# Dielectric tunability from the nonlinear equation of state

A bias voltage lowers the small-signal susceptibility of a paraelectric capacitor film if the quartic coefficient of its free energy is positive after strain relaxation. This tutorial derives that reduction from a free energy, including the effect of a strain that relaxes under bias, and evaluates it for a model SrTiO₃ film at two temperatures.

## 1. Premises and conventions

1. The film is uniform and lies between ideal electrodes, so the macroscopic field is $E=V/d$, with voltage $V$ and thickness $d$.
2. Field and polarisation $P$ point along the film normal, which is a cubic axis. The other components of the polarisation are zero.
3. SI units are used, with $D=\varepsilon_0E+P$. The relative permittivity is therefore $1+\chi$, where
$$\chi=\frac{1}{\varepsilon_0}\frac{dP}{dE}$$
is the differential susceptibility at the bias point. Its zero-field value is $\chi_0>0$, and $k=\varepsilon_0\chi_0$.
4. The in-plane strains are held at zero by the substrate. The out-of-plane strain $\eta$ is free, because the top surface carries no stress. Changes of dimension with strain are left out of $E$, $P$ and the energy densities.
5. Temperature is constant. Inversion symmetry forbids odd powers of $P$ in the zero-field energy, which is truncated after $P^4$. The coupling to strain is $-q\eta P^2$ and the elastic energy is $C\eta^2/2$, with $C>0$.

The energy density to be minimised at fixed $E$ is then
$$g(P,\eta)=\frac{P^2}{2k}+\frac{b}{4}P^4-q\eta P^2+\frac{C}{2}\eta^2-EP .$$

## 2. Relaxing the strain

At fixed $P$, the condition $\partial g/\partial\eta=0$ reads $-qP^2+C\eta=0$, so
$$\eta=\frac{qP^2}{C}.$$
This is a minimum because $\partial^2g/\partial\eta^2=C>0$. Inserting it, the two strain terms combine to
$$-\frac{q^2P^4}{C}+\frac{q^2P^4}{2C}=-\frac{q^2P^4}{2C}.$$
The quartic coefficient changes from $b/4$ to $b/4-q^2/(2C)$. Written as $\beta/4$, this gives
$$\boxed{\beta=b-\frac{2q^2}{C}}$$
for relaxed strain. If the strain is clamped at $\eta=0$, then $\beta=b$. For real $q\neq0$, relaxation lowers the quartic coefficient whatever the sign of $q$.

Setting the derivative of the reduced energy with respect to $P$ to zero gives the equation of state
$$E=\frac{P}{k}+\beta P^3 .$$
From here on $\beta>0$ is a premise. The slope $dE/dP$ is then positive for every $P$, so each field has one polarisation, and it minimises the energy.

## 3. Susceptibility under bias

Differentiating the equation of state and using $\varepsilon_0\chi=dP/dE$ gives
$$\frac{1}{\varepsilon_0\chi}=\frac{1}{\varepsilon_0\chi_0}+3\beta P^2 .$$
Multiplication by $k$ and inversion give
$$\frac{\chi}{\chi_0}=\frac{1}{1+3\beta kP^2}.$$

This derivative lets the strain follow the small signal. If the strain relaxes under the static bias but stays frozen during the small signal, $g$ must be differentiated twice at fixed $\eta$, and $\eta=qP^2/C$ inserted afterwards:
$$\frac{1}{\varepsilon_0\chi_{\rm frozen}}=\frac1k+3bP^2-2q\eta=\frac1k+\left(3b-\frac{2q^2}{C}\right)P^2 .$$
This exceeds the relaxed result by $4q^2P^2/C$, so the frozen susceptibility is the smaller one at nonzero $P$ and $q$. The rest of the text uses the $\chi$ in which the strain follows.

## 4. Closed solution for any bias

Define the scales
$$P_s=\frac{1}{\sqrt{\beta k}},\qquad E_s=\frac{1}{\sqrt{\beta k^3}},$$
and the scaled variables $u=P/P_s$ and $x=E/E_s$. Since $P_s/k=\beta P_s^3=E_s$, the equation of state and the susceptibility become
$$x=u+u^3,\qquad \frac{\chi}{\chi_0}=\frac{1}{1+3u^2}.$$

To solve the cubic, put $u=(2/\sqrt3)\sinh t$. Then
$$u+u^3=\frac{2}{3\sqrt3}\left(3\sinh t+4\sinh^3t\right)=\frac{2}{3\sqrt3}\sinh 3t ,$$
by the triple-argument identity of the hyperbolic sine. Hence
$$u=\frac{2}{\sqrt3}\sinh\!\left[\frac13\operatorname{arsinh}\!\left(\frac{3\sqrt3}{2}\,x\right)\right].$$

## 5. Low field

For small $x$, the relation $u=x-u^3$ gives first $u=x+O(x^3)$ and then, on reinsertion, $u=x-x^3+O(x^5)$. Therefore $u^2=x^2-2x^4+O(x^6)$, and
$$\frac{\chi}{\chi_0}=1-3u^2+9u^4+O(u^6)=1-3x^2+15x^4+O(x^6).$$
With $x^2=\beta k^3E^2$, the leading change is
$$\boxed{\frac{\chi}{\chi_0}\simeq1-3\beta(\varepsilon_0\chi_0)^3E^2}\qquad(E\ll E_s).$$
At fixed $\beta$ and $E$, the leading fractional change grows as the cube of $\chi_0$.

## 6. High field

As $x\to\infty$, $u\to\infty$ too. Writing $x=u^3(1+u^{-2})$ gives
$$x^{2/3}\frac{\chi}{\chi_0}=\frac{u^2(1+u^{-2})^{2/3}}{1+3u^2}\longrightarrow\frac13 .$$
Since $kE_s^{2/3}=\beta^{-1/3}$, the susceptibility approaches
$$\boxed{\chi\simeq\chi_\infty(E)=\frac{1}{3\varepsilon_0\beta^{1/3}E^{2/3}}}\qquad(E\gg E_s).$$
The zero-field susceptibility has dropped out of this leading term.

## 7. Two design rules

**Field for a chosen tuning ratio.** Let $n=\chi_0/\chi\ge1$. Then $1+3u^2=n$, so $u=\sqrt{(n-1)/3}$. Inserting this in $x=u(1+u^2)$ gives
$$E_n=\frac{n+2}{3}\sqrt{\frac{n-1}{3}}\;\frac{1}{\sqrt{\beta(\varepsilon_0\chi_0)^3}} .$$
Halving the susceptibility means $n=2$ and requires $E_2=4E_s/(3\sqrt3)$.

**Largest susceptibility at a fixed bias.** Keep $E>0$ and $\beta$ fixed and vary $\chi_0$. The equation of state gives $1/k=E/P-\beta P^2$, so
$$\frac{1}{\varepsilon_0\chi}=\frac1k+3\beta P^2=\frac{E}{P}+2\beta P^2 .$$
For $P>0$ the right-hand side has the positive second derivative $2E/P^3+4\beta$. Its minimum is where $-E/P^2+4\beta P=0$, that is, at $P^3=E/(4\beta)$. There $E/P=4\beta P^2$, so $1/k=3\beta P^2$, which is positive as required, and $1/(\varepsilon_0\chi)=6\beta P^2=2/k$.

The largest biased susceptibility is thus reached when $\chi=\chi_0/2$. Inserting $P=(E/4\beta)^{1/3}$ gives its value:
$$\chi_{\max}(E)=\frac{1}{6\varepsilon_0\beta^{1/3}(E/4)^{2/3}}=2^{1/3}\chi_\infty(E).$$
Raising $\chi_0$ beyond this point lowers the susceptibility at the chosen bias.

## 8. Illustration: a model SrTiO₃ film at two temperatures

Take a film of thickness 100 nm under 5 V, so that $E=$ 5.00 × 10⁷ V/m.

At 300 K, the compiled room-temperature static dielectric constant of SrTiO₃, 310 (listed by Hong, 2013), gives $\chi_0=$ 309. At 80 K, the model uses an assumed $\chi_0=$ 1500. The same equation of state is assumed at both temperatures, with these assumed coefficients:

- $b=$ 8 × 10⁹ V m⁵/C³
- $q=$ 10¹⁰ V m/C
- $C=$ 300 GPa

**Step 1: relaxed coefficient.** The strain correction is $2q^2/C=$ 6.67 × 10⁸ V m⁵/C³, which leaves $\beta=$ 7.33 × 10⁹ V m⁵/C³. Since $E_2\propto\beta^{-1/2}$, relaxation multiplies the field for halving the susceptibility by 1.04.

**Step 2: scaled field.** The scales $E_s$ follow from $\beta$ and $k$. The closed solution then gives $u$, and from it the other entries below.

| Quantity | 300 K | 80 K |
|---|---:|---:|
| $E_s$ (V/m) | 8.16 × 10⁷ | 7.63 × 10⁶ |
| $x=E/E_s$ | 0.613 | 6.55 |
| $u=P/P_s$ | 0.493 | 1.69 |
| $P$ (C/m²) | 0.110 | 0.172 |
| $\eta=qP^2/C$ | 4.04 × 10⁻⁴ | 9.82 × 10⁻⁴ |
| $\chi/\chi_0$ | 0.578 | 0.104 |
| $\chi$ under bias | 179 | 156 |
| Voltage for $\chi=\chi_0/2$ (V) | 6.28 | 0.587 |

**Step 3: choice of formula.** At 300 K the two-term low-field formula would give $\chi/\chi_0=$ −0.126. This negative value contradicts the positive slope $dP/dE$, so the closed solution is needed at this bias. At 80 K the high-field formula gives $\chi_\infty=$ 143, below the 156 of the closed solution.

**Step 4: comparison.** The tunability $1-\chi/\chi_0$ is 42.2 % at 300 K and 89.6 % at 80 K. The colder model film has the larger susceptibility at zero bias but the smaller one at 5 V. The applied voltage is below the halving voltage of the warmer film and above that of the colder film, so the two lie on opposite sides of the maximum in the second design rule. Both biased values stay below the bound $\chi_{\max}=$ 180.

The plot below shows $\chi$ against voltage for the film at both temperatures, with the thickness fixed at 100 nm and $\beta$ at 7.33 × 10⁹ V m⁵/C³. The two curves cross below the applied voltage of 5 V, and at high voltage both approach $\chi_\infty$. Each touches the bound $\chi_{\max}$ at its own halving voltage, 0.587 V at 80 K and 6.28 V at 300 K.

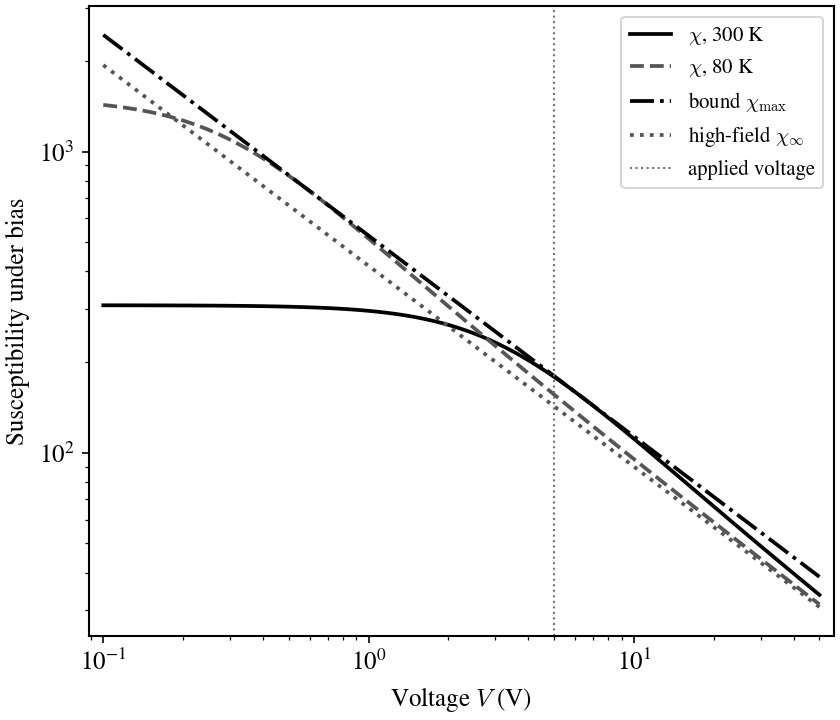

